Dear colleague,

The bound level, the displaced charge and the conductance of your chain with one impurity site all follow from a single function of energy, the spectral shift function $\xi(E)$. I construct it in Problems 1 to 5 and apply it to the chain in Problems 6 to 9.

Please take $H_0$ to be a bounded self-adjoint one-particle Hamiltonian, $\phi$ a normalised vector and $\lambda$ a real, nonzero energy. The perturbed Hamiltonian is

$$H=H_0+\lambda|\phi\rangle\langle\phi| .$$

I write the resolvents as $R_0(z)=(z-H_0)^{-1}$ and $R(z)=(z-H)^{-1}$, and define

$$G_0(z)=\langle\phi|R_0(z)|\phi\rangle=\int\frac{d\nu(x)}{z-x},\qquad D(z)=1-\lambda G_0(z).$$

Here $\nu$ is the spectral measure of $H_0$ in the state $\phi$, which is positive and has total weight 1. The spectra of both Hamiltonians lie in $[-M,M]$, where $M=\|H_0\|+|\lambda|$. A star denotes complex conjugation, and $E\pm i0$ denotes the limit from above or below the real axis. Logarithms, arguments and square roots take their principal values.

## Problem 1. The perturbed resolvent

*Express $R$ through $R_0$, find the trace of their difference, and locate the eigenvalues of $H$ outside the spectrum of $H_0$.*

**Solution.** The spectral integral gives

$$\operatorname{Im}D(z)=\lambda\,\operatorname{Im}z\int\frac{d\nu(x)}{|z-x|^2},\tag{1}$$

so $D$ has no zero off the real axis. Apply $\langle\phi|$ to the resolvent identity $R=R_0+\lambda R_0|\phi\rangle\langle\phi|R$. You obtain $D\,\langle\phi|R=\langle\phi|R_0$, and substituting this back gives

$$R-R_0=\frac{\lambda\,R_0|\phi\rangle\langle\phi|R_0}{D}.$$

This operator has rank one, and its trace is $\lambda\langle\phi|R_0^2|\phi\rangle/D$. Since $dR_0/dz=-R_0^2$, the numerator equals $D'(z)$, and

$$\operatorname{Tr}\,[R(z)-R_0(z)]=\frac{D'(z)}{D(z)}.\tag{2}$$

For real $E$ outside the spectrum of $H_0$, the equation $H\psi=E\psi$ reads $\psi=\lambda\langle\phi|\psi\rangle R_0(E)\phi$. An eigenvector is therefore a multiple of $R_0(E)\phi$. Because $(E-H)R_0(E)\phi=D(E)\phi$, the eigenvalues in this region are the zeros of $D$, and each is nondegenerate.

## Problem 2. The definition and the bound

*Show that*

$$\xi(E)=\frac1\pi\arg\,[1-\lambda G_0(E+i0)]\tag{3}$$

*exists for almost every $E$ and obeys $|\xi|\le1$. The argument is to be taken at $E+i\eta$, before the limit $\eta\to0^+$.*

**Solution.** By (1), $D$ maps the upper half-plane into itself for $\lambda>0$ and into the lower half-plane for $\lambda<0$. In both cases it avoids the cut of the logarithm, so $L(z)=\ln D(z)$ is analytic there. Its imaginary part lies in $(0,\pi)$ for $\lambda>0$ and in $(-\pi,0)$ for $\lambda<0$. By Fatou's theorem this bounded harmonic function has boundary values almost everywhere. Hence $\xi$ exists, and

$$0\le\xi\le1\quad(\lambda>0),\qquad -1\le\xi\le0\quad(\lambda<0).\tag{4}$$

Outside the spectrum of $H_0$ the function $D(E)$ is real. There $\xi=0$ where $D>0$, and $\xi=\operatorname{sgn}\lambda$ where $D<0$. For $|E|>M$ you have $|\lambda G_0|\le|\lambda|/(|E|-\|H_0\|)<1$, so $D>0$ and $\xi$ vanishes outside $[-M,M]$.

## Problem 3. The sum rule

*Reconstruct $D$ from $\xi$, and find the area and the first moment of $\xi$.*

**Solution.** For $\eta>0$ the function $L_\eta(z)=L(z+i\eta)$ is analytic in the closed upper half-plane and falls off as $1/z$. Closing the contour above gives, for $\operatorname{Im}z>0$,

$$L_\eta(z)=\frac1{2\pi i}\int\frac{L_\eta(E)}{E-z}\,dE,\qquad 0=\frac1{2\pi i}\int\frac{L_\eta(E)}{E-z^*}\,dE .$$

Adding the complex conjugate of the second equation to the first replaces $L_\eta(E)$ by $2i\operatorname{Im}L_\eta(E)$. This imaginary part is bounded by $\pi$, and at large $|E|$ by a constant over $|E|$, uniformly in $\eta$. Dominated convergence then allows $\eta\to0$, with the result

$$\ln D(z)=\int\frac{\xi(E)}{E-z}\,dE .\tag{5}$$

Since $D(z^*)=D(z)^*$, this holds in the lower half-plane too.

Now expand both sides for $|z|>M$. With $\epsilon=\langle\phi|H_0|\phi\rangle$, the normalisation of $\phi$ gives $G_0=1/z+\epsilon/z^2+\dots$, so that

$$-\frac{\lambda}{z}-\frac{\lambda\epsilon+\lambda^2/2}{z^2}-\dots=-\frac1z\int\xi\,dE-\frac1{z^2}\int E\,\xi\,dE-\dots$$

Comparing coefficients, you find

$$\int\xi\,dE=\lambda,\qquad\int E\,\xi\,dE=\lambda\epsilon+\frac{\lambda^2}{2}.\tag{6}$$

The area is thus independent of $H_0$. Together with (4), it requires $\xi$ to be nonzero on a set of energies of total length at least $|\lambda|$.

## Problem 4. What the function counts

*Find $\operatorname{Tr}[f(H)-f(H_0)]$ for a function $f$ analytic near $[-M,M]$. Deduce the changes in electron number and grand potential at fixed chemical potential $\mu$, for noninteracting electrons with two spin states per orbital.*

**Solution.** Differentiating (5) and using (2) gives

$$\operatorname{Tr}\,[R(z)-R_0(z)]=\int\frac{\xi(E)}{(z-E)^2}\,dE .$$

Multiply by $f(z)/2\pi i$ and integrate counterclockwise around $[-M,M]$. Cauchy's formula turns the resolvents into $f(H)$ and $f(H_0)$, and the double pole into $f'(E)$. This yields Krein's trace formula,

$$\operatorname{Tr}\,[f(H)-f(H_0)]=\int f'(E)\,\xi(E)\,dE .\tag{7}$$

At temperature $T>0$ put $\beta=1/k_BT$. The occupation of a level is $n(E)=1/(e^{\beta(E-\mu)}+1)$, and its grand potential is $\omega(E)=-\beta^{-1}\ln(1+e^{-\beta(E-\mu)})$, with $\omega'=n$. Both functions are analytic within a distance $\pi/\beta$ of the real axis, so (7) applies to them. Including spin, $\Delta N=2\int n'\xi\,dE$ and $\Delta\Omega=2\int n\,\xi\,dE$.

As $T\to0$, $n$ becomes a step and $-n'$ becomes a delta function at $\mu$. If $\xi$ is continuous at $\mu$, then

$$\Delta N=-2\,\xi(\mu),\qquad\Delta\Omega=2\int_{-\infty}^{\mu}\xi(E)\,dE .\tag{8}$$

You can therefore read $\xi(\mu)$ as the net number of orbitals that the perturbation pushes upward through $\mu$. By (4), a rank-one perturbation displaces at most one electron of each spin.

## Problem 5. The scattering matrix from the time evolution

*Follow a wave packet from $t=-\infty$ to $t=+\infty$, and relate the scattering matrix to $\xi$. Set $\hbar=1$ in this problem.*

**Solution.** Here I add the premise that $H_0$ has a purely absolutely continuous spectrum of finite multiplicity. A state is then a column $\psi(E)$ with one entry per channel, $H_0$ multiplies it by $E$, and $\langle\chi|\psi\rangle=\int\chi(E)^\dagger\psi(E)\,dE$. In particular $d\nu=\rho\,dE$ with $\rho(E)=\phi(E)^\dagger\phi(E)$. I take a smooth incoming packet $\psi_{\rm in}(E)$, supported inside an interval where $\phi(E)$ is smooth and nonzero. On that interval the Sokhotski–Plemelj formula gives

$$D(E\pm i0)=1-\lambda\,\mathrm P\!\!\int\frac{\rho(x)\,dx}{E-x}\pm i\pi\lambda\rho(E),\tag{9}$$

where P denotes the principal value. Neither boundary value vanishes, because $\rho>0$.

A rank-one perturbation is of trace class. By the Kato–Rosenblum theorem, the Møller operators

$$W_{\rm in}=\lim_{t\to-\infty}e^{iHt}e^{-iH_0t},\qquad W_{\rm out}=\lim_{t\to+\infty}e^{iHt}e^{-iH_0t}$$

therefore exist as strong limits and are complete. For $\psi(t)=e^{-iHt}W_{\rm in}\psi_{\rm in}$, the vector $e^{iH_0t}\psi(t)$ runs from $\psi_{\rm in}$ in the remote past to $\psi_{\rm out}=\hat S\psi_{\rm in}$ in the remote future, where $\hat S=W_{\rm out}^\dagger W_{\rm in}$. Integrating the Schrödinger equation gives

$$e^{iH_0t}\psi(t)=\psi_{\rm in}-i\lambda\int_{-\infty}^{t}e^{iH_0s}\phi\;a(s)\,ds,\qquad a(t)=\langle\phi|\psi(t)\rangle .\tag{10}$$

Apply $\langle\phi|e^{-iH_0t}$ to obtain a closed equation for this one amplitude:

$$a(t)=a_0(t)-i\lambda\int_{-\infty}^{t}g(t-s)\,a(s)\,ds .$$

Here $a_0(t)=\langle\phi|e^{-iH_0t}|\psi_{\rm in}\rangle$ and $g(t)=\langle\phi|e^{-iH_0t}|\phi\rangle$. Define the Fourier transform by $\tilde a(E)=\int e^{iEt}a(t)\,dt$. The source becomes $\tilde a_0(E)=2\pi\,\phi(E)^\dagger\psi_{\rm in}(E)$, and the retarded kernel obeys

$$-i\int_0^\infty e^{izt}g(t)\,dt=G_0(z),\qquad\operatorname{Im}z>0 .$$

The convolution theorem gives $\tilde a=\tilde a_0+\lambda G_0(E+i0)\,\tilde a$, that is, $\tilde a=\tilde a_0/D(E+i0)$. In the limit $t\to+\infty$, equation (10) reads $\psi_{\rm out}(E)=\psi_{\rm in}(E)-i\lambda\,\phi(E)\,\tilde a(E)$. The scattering matrix at energy $E$ is therefore

$$\hat S(E)=1-\frac{2\pi i\lambda\;\phi(E)\,\phi(E)^\dagger}{D(E+i0)} .\tag{11}$$

Columns orthogonal to $\phi(E)$ pass unchanged. The column $\phi(E)$ itself is an eigenvector with eigenvalue $S(E)=1-2\pi i\lambda\rho/D(E+i0)$. By (9), $2\pi i\lambda\rho=D(E+i0)-D(E-i0)$, and the two boundary values are complex conjugates. Hence

$$S(E)=\det\hat S(E)=\frac{1-\lambda G_0(E-i0)}{1-\lambda G_0(E+i0)}=e^{-2\pi i\xi(E)} .\tag{12}$$

This is the Birman–Krein formula for rank one. With the convention $S=e^{2i\delta}$, I choose the branch $\delta=-\pi\xi$ for the phase shift. The first relation in (8) then becomes the Friedel sum rule, $\Delta N=2\delta(\mu)/\pi$.

## Problem 6. An impurity site in the chain

*Model a metal line one atom wide as an infinite chain with one orbital $|m\rangle$ per site, the orbitals being orthonormal, and hopping $J>0$:*

$$H_0=-J\sum_m\big(|m\rangle\langle m+1|+|m+1\rangle\langle m|\big).$$

*The impurity changes the energy of site 0 by $\lambda$, so $\phi=|0\rangle$. Find $\xi$ on the whole energy axis.*

**Solution.** The waves $\langle m|k\rangle=e^{ikm}/\sqrt{2\pi}$, with $-\pi<k\le\pi$, have energies $E=-2J\cos k$ and fill the band $[-2J,2J]$. Thus

$$G_0(z)=\frac1{2\pi}\int_{-\pi}^{\pi}\frac{dk}{z+2J\cos k}=\frac{1}{z\sqrt{1-4J^2/z^2}} .$$

For real $z>2J$ the substitution $u=\tan(k/2)$ gives this result, and analytic continuation extends it to all $z$ off the band.

Inside the band, write $w(E)=\sqrt{4J^2-E^2}=|dE/dk|$. The boundary value satisfies $G_0^2=-1/w^2$, and $\operatorname{Im}G_0$ is negative above the axis. Therefore $G_0(E+i0)=-i/w$ and $D(E+i0)=1+i\lambda/w$.

Outside the band, $D=1-\lambda\operatorname{sgn}(E)/\sqrt{E^2-4J^2}$. This has one zero, so by Problem 1 there is one bound level there, at

$$E_b=\operatorname{sgn}(\lambda)\sqrt{4J^2+\lambda^2}.$$

Its distance from the nearer band edge is $b=\sqrt{4J^2+\lambda^2}-2J$. Between that edge and $E_b$, $D$ is negative, and elsewhere outside the band it is positive. Definition (3) now gives

$$\xi(E)=\begin{cases}\dfrac1\pi\arctan\dfrac{\lambda}{\sqrt{4J^2-E^2}}, & |E|<2J,\\ \operatorname{sgn}\lambda, & E\text{ between }E_b\text{ and the nearer edge},\\ 0, & \text{elsewhere.}\end{cases}\tag{13}$$

As you approach either edge from inside the band, $\xi$ tends to $\tfrac12\operatorname{sgn}\lambda$ for every nonzero $\lambda$.

## Problem 7. How the area is shared

*Verify (6) directly for the chain, and find $\Delta\Omega$ at zero temperature and half filling, $\mu=0$.*

**Solution.** Let $A(\lambda)$ be the integral of $\xi$ over the band. Differentiate under the integral sign and substitute $dE=w\,dk$, with $w=2J\sin k$:

$$\frac{dA}{d\lambda}=\frac1\pi\int_0^\pi\frac{4J^2\sin^2k}{4J^2\sin^2k+\lambda^2}\,dk=1-\frac{|\lambda|}{\sqrt{4J^2+\lambda^2}} .$$

Since $A\to0$ as $\lambda\to0$, integration gives $A=\lambda-b\operatorname{sgn}\lambda$. The plateau between the band edge and the level has width $b$ and height $\operatorname{sgn}\lambda$, so the total area is $\lambda$.

Within the band $\xi$ is even in $E$ and contributes nothing to the first moment. The plateau contributes $(E_b^2-4J^2)/2=\lambda^2/2$, which agrees with (6) because $\epsilon=0$.

The lower half of the band has area $A/2$. For $\lambda>0$ the plateau lies above $\mu=0$, and (8) gives $\Delta\Omega=A$. For $\lambda<0$ it lies below, and $\Delta\Omega=A-2b$. For either sign you obtain

$$\Delta\Omega=\lambda-b .\tag{14}$$

## Problem 8. Transmission and conductance

*Find the scattering matrix of the chain, and express its conductance through the displaced electron number.*

**Solution.** At each energy inside the band there are two channels, the waves moving to the right and to the left. Normalising them in energy divides each by $\sqrt w$, so $\phi(E)=(2\pi w)^{-1/2}(1,1)^{\mathsf T}$. Equation (11) becomes

$$\hat S(E)=\begin{pmatrix}\tau&r\\ r&\tau\end{pmatrix},\qquad\tau=\frac{w}{w+i\lambda},\qquad r=\frac{-i\lambda}{w+i\lambda},$$

where $\tau$ is the transmission amplitude and $r$ the reflection amplitude. The odd combination of the two waves vanishes on the impurity and has eigenvalue $\tau-r=1$. The even combination has eigenvalue $\tau+r=(w-i\lambda)/(w+i\lambda)$, which is the $S(E)$ of (12). Since $\tan\pi\xi=\lambda/w$, the transmission probability is

$$\mathcal T(E)=|\tau|^2=\frac{4J^2-E^2}{4J^2-E^2+\lambda^2}=\cos^2\pi\xi(E).\tag{15}$$

Assume coherent transport of noninteracting electrons, reflectionless contacts, linear response, zero temperature and $\mu$ inside the band. Landauer's formula and (8) then give the conductance

$$\mathcal G=\frac{2e^2}{h}\,\mathcal T(\mu)=\frac{2e^2}{h}\cos^2\frac{\pi\,\Delta N}{2},\tag{16}$$

with $e$ the elementary charge and $h$ Planck's constant.

## Problem 9. Numbers for your chain

*Take a hopping $J$ of 1 eV and an assumed impurity energy $\lambda$ of −1.5 eV. Under the premises of Problem 8, find the model's bound level, areas, phase shifts and half-filling properties. Then interpret a made-up reading, for another impurity, of 0.7 times $2e^2/h$ at half filling.*

**Solution.** The bound level lies at −2.50 eV, which is 0.500 eV below the band. On the plateau $\xi=-1$, so its area is −0.500 eV. Numerical integration of (13) over the band gives −1 eV. The sum is −1.50 eV, equal to $\lambda$ as (6) requires.

Equations (13) and (15) give the following values, which are unchanged under $E\to-E$.

| $E$ (eV) | $\xi$ | $\delta$ (rad) | $\mathcal T$ |
|---|---|---|---|
| −1.9 | −0.374 | 1.18 | 0.148 |
| −1.5 | −0.270 | 0.848 | 0.438 |
| −1 | −0.227 | 0.714 | 0.571 |
| 0 | −0.205 | 0.644 | 0.640 |

At half filling the impurity attracts a net 0.410 electrons. The bound level holds two, so the occupied band states lose 1.59 electrons. By (14) the grand potential changes by −2 eV, and by (16) the conductance is 4.96 × 10⁻⁵ S.

For the reading, invert (15) at $E=0$:

$$|\lambda|=2J\sqrt{\frac1{\mathcal T(0)}-1},\qquad|E_b|=\frac{2J}{\sqrt{\mathcal T(0)}} .$$

You find an impurity energy of magnitude 1.31 eV and a level 2.39 eV from the band centre. Equation (16), with $|\Delta N|<1$ from (13), gives a displaced electron number of magnitude 0.369. Because $\mathcal T$ is even in $\lambda$, your conductance reading leaves the sign open. The position of the level settles it: a level below the band means $\lambda<0$ and a gain of electrons, and a level above the band means $\lambda>0$ and a loss.

The impurity energy $\lambda$ runs along the horizontal axis of the plot, which shows $\mathcal T(0)$ and $\Delta N=-2\xi(0)$ at half filling for $J$ fixed at 1 eV. The transmission is even in $\lambda$ and falls as $|\lambda|$ grows, while $\Delta N$ is odd and stays below one electron in magnitude. You can see your reading of 0.7 met twice, at $\lambda$ = −1.31 eV with a gain of 0.369 electrons and at $\lambda$ = 1.31 eV with an equal loss.

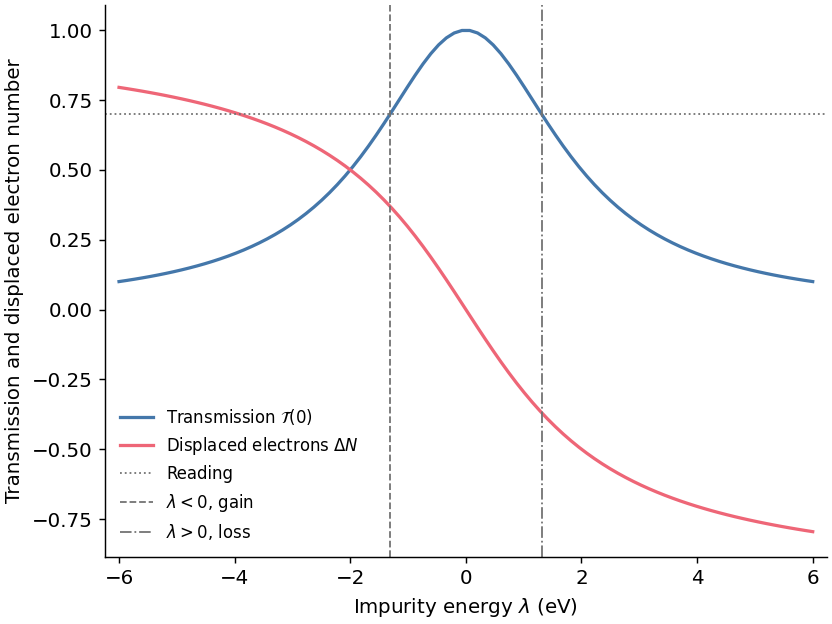

With best wishes